# Subsurface depletion from segregation during sputtering

## Statement

A binary alloy of components A and B is divided into atomic layers $n=1,2,\dots$, counted from the receding surface. The atomic fraction of A is $c_n$ in layer $n$ and $c_b$ in the bulk, with $0<c_b<1$. The ratios of A to B are $r_n=c_n/(1-c_n)$ and $r_b=c_b/(1-c_b)$. A bar marks a steady-state value. The premises are:

1. Each layer has $N$ sites per unit area, all occupied by A or B. Ions are not retained, and sputtered atoms do not return.
2. A constant ion flux $J$ ejects atoms from layer 1 and from no other layer. The ejected fluxes are $Jy_Ac_1$ and $Jy_B(1-c_1)$, where $y_A$ and $y_B$ are constant, positive yields per unit first-layer fraction.
3. The solid is semi-infinite. At great depth its composition tends to $c_b$ and transport relative to the lattice vanishes.
4. Layers 1 and 2 are in local exchange equilibrium, $r_1=Kr_2$, with a constant $K>0$. A value $K>1$ means that A segregates to the surface.

In the steady state,

$$
\bar r_1=r_b\,\frac{y_B}{y_A},\qquad 
\bar r_2=r_b\,\frac{y_B}{y_A}\,\frac1K=\frac{r_b}{G},\qquad 
G\equiv K\,\frac{y_A}{y_B}. \tag{1}
$$

The first-layer composition is independent of $K$. Segregation shows in the second layer, which is depleted of A for $G>1$ and enriched for $G<1$. With equal yields the first layer has the bulk composition and the second has the ratio $r_b/K$.

The smallest model that shows this has two variable layers on a bulk of fixed composition. If premise 4 is replaced by exchange with a finite rate constant $\Gamma$, defined below, the model gives the same $\bar r_1$ and

$$
\bar r_2=r_b\,\frac{1+\lambda y_A}{G+\lambda y_A},\qquad 
\lambda\equiv\frac{J}{N\Gamma}. \tag{2}
$$

Equation (1) is the limit $\lambda\to0$ of Eq. (2).

## Proof of the general statement

The total yield and the recession rate, in layers per unit time, are

$$
Y=y_Ac_1+y_B(1-c_1),\qquad u=\frac{JY}{N}.
$$

Take a slab that moves with the surface and reaches down into the undisturbed bulk. By premises 1 and 3, A and B enter through its lower face with fluxes $Nuc_b$ and $Nu(1-c_b)$. They leave through its upper face with the fluxes of premise 2. In a steady state the content of the slab is constant, so

$$
y_A\bar c_1=\bar Yc_b,\qquad y_B(1-\bar c_1)=\bar Y(1-c_b). \tag{3}
$$

The quotient of these equations is the first part of Eq. (1), and division by $K$ according to premise 4 gives the second. No law of transport inside the slab has been used. Solving Eq. (3) gives

$$
\bar c_1=\frac{y_Bc_b}{s},\qquad \bar Y=\frac{y_Ay_B}{s},\qquad 
s\equiv y_A(1-c_b)+y_Bc_b. \tag{4}
$$

One variable layer is too few to meet both conditions. If layer 2 were held at $c_b$, equilibrium would require $\bar r_1=Kr_b$ while the mass balance required $\bar r_1=r_by_B/y_A$, and these conflict unless $G=1$. A second variable layer is therefore needed.

## The two-layer model

Let $c_1$ and $c_2$ vary, and hold all deeper layers at $c_b$. Each layer is a random mixture. Recession is treated as continuous: at the rate $u$ per site, material passes from each layer to the one above, carrying the mean composition of the layer it leaves.

Layers 1 and 2 also swap atoms. An A atom in layer 1 and a B atom in layer 2 change places with rate constant $\Gamma$, and the reverse swap has rate constant $K\Gamma$. The net rate per site at which swaps carry A upward is $\Gamma X$, where

$$
X=Kc_2(1-c_1)-c_1(1-c_2).
$$

The condition $X=0$ is premise 4. For an ideal solution in which lifting A into layer 1 releases an energy $E_s$, with no entropy change other than that of mixing, detailed balance at temperature $T$ gives $K=\exp(E_s/k_BT)$.

Time is measured by the fluence per surface site, $\theta=Jt/N$. The balances of A in the two layers are

$$
\frac{dc_1}{d\theta}=Yc_2-y_Ac_1+\frac{X}{\lambda},\qquad
\frac{dc_2}{d\theta}=Y(c_b-c_2)-\frac{X}{\lambda}. \tag{5}
$$

The exchange term cancels in their sum:

$$
\frac{d(c_1+c_2)}{d\theta}=Yc_b-y_Ac_1=-s\,(c_1-\bar c_1). \tag{6}
$$

### Steady state

Equation (6) fixes the steady first-layer fraction at the value in Eq. (4), whatever $K$ and $\lambda$ are. The second of Eqs. (5) then requires

$$
\bar X=\lambda\bar Y\,(c_b-\bar c_2). \tag{7}
$$

Writing $c_b-\bar c_2=c_b(1-\bar c_2)-\bar c_2(1-c_b)$ and collecting terms gives

$$
\bar c_2\left[K(1-\bar c_1)+\lambda\bar Y(1-c_b)\right]=(1-\bar c_2)\left[\bar c_1+\lambda\bar Yc_b\right].
$$

By Eq. (3), $\bar c_1=\bar Yc_b/y_A$ and $1-\bar c_1=\bar Y(1-c_b)/y_B$. The factor $\bar Y$ drops out, leaving

$$
\bar r_2=r_b\,\frac{1/y_A+\lambda}{K/y_B+\lambda},
$$

which is Eq. (2). Two rearrangements give the departures from the bulk ratio and from Eq. (1):

$$
1-\frac{\bar r_2}{r_b}=\frac{G-1}{G+\lambda y_A},\qquad
\frac{\bar r_2}{r_b/G}-1=\frac{\lambda y_A\,(G-1)}{G+\lambda y_A}. \tag{8}
$$

The first shows that the sign of the effect is that of $G-1$ at every finite $\lambda$. The depletion of the ratio falls to half its limiting value at $\lambda y_A=G$ and vanishes as $\lambda\to\infty$. The second shows that, for $G>1$, the model's ratio exceeds that of Eq. (1) by a relative amount smaller than $\lambda y_A$. For $G>1$, premise 4 is thus recovered when $Jy_A/N\ll\Gamma$, that is, when an A atom in layer 1 is ejected at a rate small compared with the swap constant.

Equation (7) also gives the mechanism. The surface loses A at the rate $\bar uc_b$ per site, while recession brings up $\bar u\bar c_2$. Swaps supply the difference, $\Gamma\bar X=\bar u(c_b-\bar c_2)$. As $\Gamma\to\infty$ the departure $\bar X$ from equilibrium tends to zero, but this flux stays finite and, for $G>1$, keeps draining layer 2 of A.

### Stability

Define $D(c)=K-(K-1)c$, which is positive for $0\le c\le1$. The Jacobian matrix of Eqs. (5) is

$$
\begin{pmatrix}-a&b\\ a-s&-b\end{pmatrix},\qquad
a=y_A(1-c_2)+y_Bc_2+\frac{1+(K-1)c_2}{\lambda},\qquad
b=Y+\frac{D(c_1)}{\lambda}.
$$

Both $a$ and $b$ are positive throughout the square $0\le c_1,c_2\le1$. The trace $-(a+b)$ is negative and the determinant $sb$ is positive, so the single steady state is asymptotically stable.

On the edges of the square the flow does not point outward: $dc_n/d\theta\ge0$ at $c_n=0$ and $dc_n/d\theta\le0$ at $c_n=1$. The trace is the divergence of the flow, so Bendixson's criterion excludes closed orbits. By the Poincaré–Bendixson theorem, every initial composition then tends to the steady state.

### Approach to the steady state for fast exchange

At fixed $c_1+c_2$, the quantity $X$ decreases as $c_1$ increases, so swaps drive $X$ toward zero. In the limit $\lambda\to0$ the layers stay in equilibrium with each other:

$$
c_2=\frac{c_1}{D(c_1)},\qquad \frac{dc_2}{dc_1}=\frac{K}{D(c_1)^2}. \tag{9}
$$

Equation (6) becomes an equation in one variable,

$$
\left[1+\frac{K}{D(c_1)^2}\right]\frac{dc_1}{d\theta}=-s\,(c_1-\bar c_1). \tag{10}
$$

Let sputtering start from the segregated equilibrium state, with $c_2=c_b$ and $c_1=c_0\equiv Kc_b/[1+(K-1)c_b]$. For $G>1$ one has $c_0>\bar c_1$, and both fractions fall monotonically. With $\bar D=D(\bar c_1)$, the variables are separated by means of

$$
\frac{1}{(c-\bar c_1)D(c)^2}=\frac{1}{\bar D^2(c-\bar c_1)}+\frac{K-1}{\bar D^2D(c)}+\frac{K-1}{\bar D\,D(c)^2}.
$$

Integration from $c_1$ to $c_0$ gives, for $G\ne1$,

$$
s\,\theta=\left(1+\frac{K}{\bar D^2}\right)\ln\frac{c_0-\bar c_1}{c_1-\bar c_1}
+\frac{K}{\bar D^2}\ln\frac{D(c_1)}{D(c_0)}
+\frac{K}{\bar D}\left[\frac{1}{D(c_0)}-\frac{1}{D(c_1)}\right]. \tag{11}
$$

As $c_1\to\bar c_1$ the first term diverges and the others stay finite. The final approach is therefore proportional to $\exp(-\theta/\theta_r)$, with

$$
\theta_r=\frac{1}{s}\left(1+\frac{K}{\bar D^2}\right). \tag{12}
$$

By Eq. (6), the number of A atoms ejected per site during the whole transient, in excess of the bulk proportion, is

$$
\int_0^\infty (y_Ac_1-Yc_b)\,d\theta=(c_0-\bar c_1)+(c_b-\bar c_2). \tag{13}
$$

## Comparison with a stack of many layers

The general statement allows transport below layer 2, which the two-layer model omits. To include it, let all layers vary, and let layers $n$ and $n+1$, for $n\ge2$, swap atoms with a rate constant $\Gamma_b$ that is the same in both directions. The upward flow of A per site between them is $uc_{n+1}+\Gamma_b(c_{n+1}-c_n)$. Between layers 2 and 1 it is $uc_2+\Gamma X$.

In a steady state the flow through every plane equals its value in the bulk, $\bar uc_b$. At the surface this condition is Eq. (3), and between layers 2 and 1 it is Eq. (7). Neither contains $\Gamma_b$, so **the two-layer model gives the same $\bar c_1$ and $\bar c_2$ as the infinite stack**, for every $\lambda$ and $\Gamma_b$.

For the deeper planes the condition reads $(\bar u+\Gamma_b)(c_b-\bar c_{n+1})=\Gamma_b(c_b-\bar c_n)$. Its solution is

$$
c_b-\bar c_n=(c_b-\bar c_2)\,q^{\,n-2},\qquad q=\frac{\Gamma_b}{\bar u+\Gamma_b},\qquad n\ge2. \tag{14}
$$

The depletion decays over $\ell=-1/\ln q$ layers. Summing the geometric series gives the total subsurface deficit of A per surface site,

$$
W=\sum_{n\ge2}(c_b-\bar c_n)=(c_b-\bar c_2)\left(1+\frac{\Gamma_b}{\bar u}\right). \tag{15}
$$

Deeper transport thus sets the thickness of the depleted zone and leaves its amplitude in layer 2 unchanged. The two-layer model, together with its transient in Eq. (11), is the case $\Gamma_b=0$.

## Numerical example

Consider the sputter etching of a model Ag–Pd contact metal, with Ag as component A, assumed to segregate, and Pd as component B. The given conditions are $c_b$ = 0.3, $T$ = 500 K and $J$ = 1.5 × 10¹⁴ ions cm⁻² s⁻¹. The following parameters are assumed, so all results belong to the model and not to the real alloy.

| Assumed parameter | Value |
|---|---|
| Segregation energy $E_s$ | 0.1 eV |
| Yield $y_A$ | 3 |
| Yield $y_B$ | 2 |
| Site density $N$ | 1.5 × 10¹⁵ cm⁻² |
| Surface swap constant $\Gamma$ | 100 s⁻¹ |
| Deep swap constant $\Gamma_b$, for the stack | 1 s⁻¹ |

These give $K$ = 10.2, $G$ = 15.3 and $\lambda y_A$ = 0.00300. The steady yield is $\bar Y$ = 2.22, and the surface recedes at $\bar u$ = 0.222 layers per second.

**General statement.** Before sputtering the first layer has $c_0$ = 0.814. Equation (1) gives the steady fractions $\bar c_1$ = 0.222 and $\bar c_2$ = 0.02729. The first layer, initially richer in A than the bulk, ends up poorer. The second layer keeps less than a tenth of the bulk fraction.

**Finite exchange rate.** Equation (2) gives $\bar c_2$ = 0.02736. The ratio $\bar r_2$ lies 0.28 % above that of Eq. (1), within the bound of 0.30 % that follows from Eq. (8). Swaps deliver 91 % of the A atoms that are sputtered. The table adds four smaller assumed values of $\Gamma$ at the same $K$; $\bar c_1$ is the same in every row.

| $\Gamma$ (s⁻¹) | $\lambda y_A$ | $\bar c_2$ | $\bar r_1/\bar r_2$ |
|---|---|---|---|
| 100 | 0.00300 | 0.0274 | 10.2 |
| 1 | 0.300 | 0.0345 | 7.99 |
| 0.1 | 3 | 0.0858 | 3.05 |
| 0.01 | 30 | 0.227 | 0.974 |
| 0.001 | 300 | 0.290 | 0.698 |

As exchange slows, $\bar c_2$ rises toward $c_b$, and $\bar r_1/\bar r_2$ falls from $K$ toward $y_B/y_A$ = 0.667.

The swap constant $\Gamma$ is varied continuously in the figure, which shows both steady fractions at $c_b$ = 0.3 and $K$ = 10.2, with the yields, $J$ and $N$ unchanged. The first layer stays at $\bar c_1$ = 0.222 throughout, while the second passes from nearly the bulk fraction at slow exchange to the value of Eq. (1) once $\Gamma$ is well above $Jy_A/N$ = 0.300 s⁻¹. The depletion of the ratio $\bar r_2$ reaches half its limiting value at $\lambda y_A=G$, that is, at $\Gamma$ = 0.0196 s⁻¹.

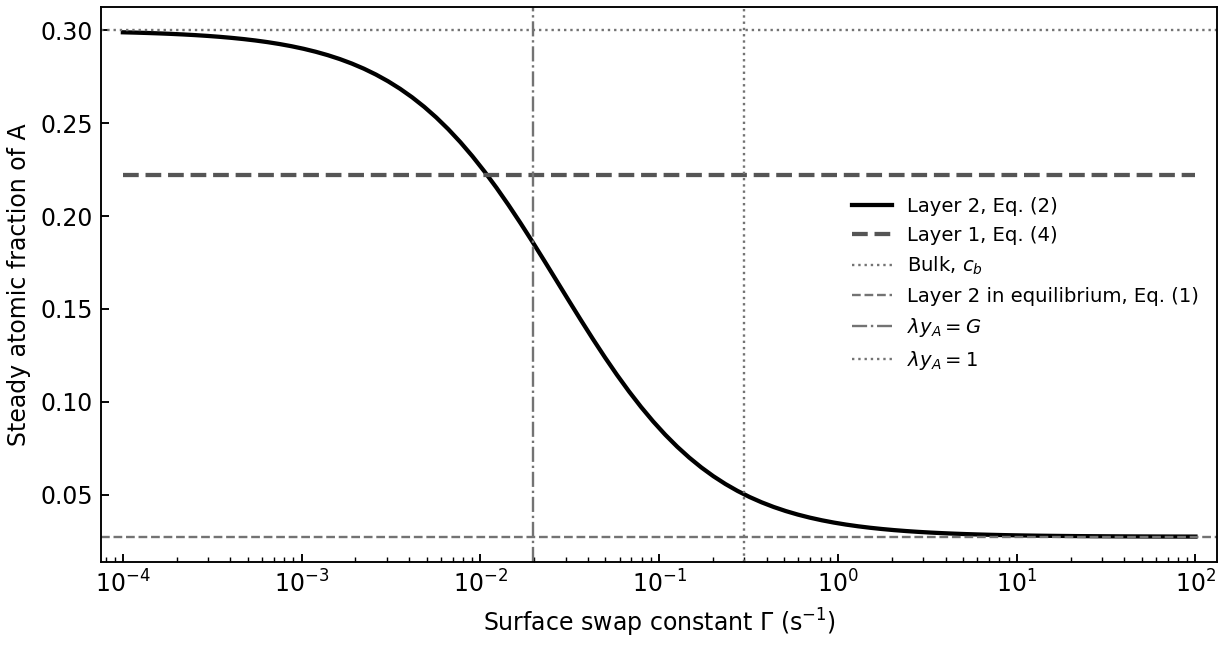

**Transient.** The next table follows from Eqs. (9) and (11), for $\lambda\to0$ and $\Gamma_b=0$. Here $f=(c_1-\bar c_1)/(c_0-\bar c_1)$ is the part of the first-layer change that is still to come.

| $f$ | $c_1$ | $c_2$ | $\theta$ (ions per site) | $t$ (s) |
|---|---|---|---|---|
| 1 | 0.814 | 0.3 | 0 | 0 |
| 3/4 | 0.666 | 0.164 | 0.203 | 2.03 |
| 1/2 | 0.518 | 0.0954 | 0.421 | 4.21 |
| 1/4 | 0.370 | 0.0545 | 0.747 | 7.47 |
| 1/10 | 0.281 | 0.0370 | 1.15 | 11.5 |

When the first layer has completed half of its change, the second has completed 75 % of its own. Equation (12) gives $\theta_r$ = 0.427, which corresponds to 4.27 s. The excess of A ejected, Eq. (13), is 0.864 atoms per site.

**Stack.** With the assumed $\Gamma$ and $\Gamma_b$, Eq. (14) gives $q$ = 0.818 and a decay depth of $\ell$ = 4.98 layers. The subsurface deficit of Eq. (15) is $W$ = 1.50 atoms per site, against 0.273 in the two-layer model. The second-layer fraction is $\bar c_2$ = 0.0274 in both.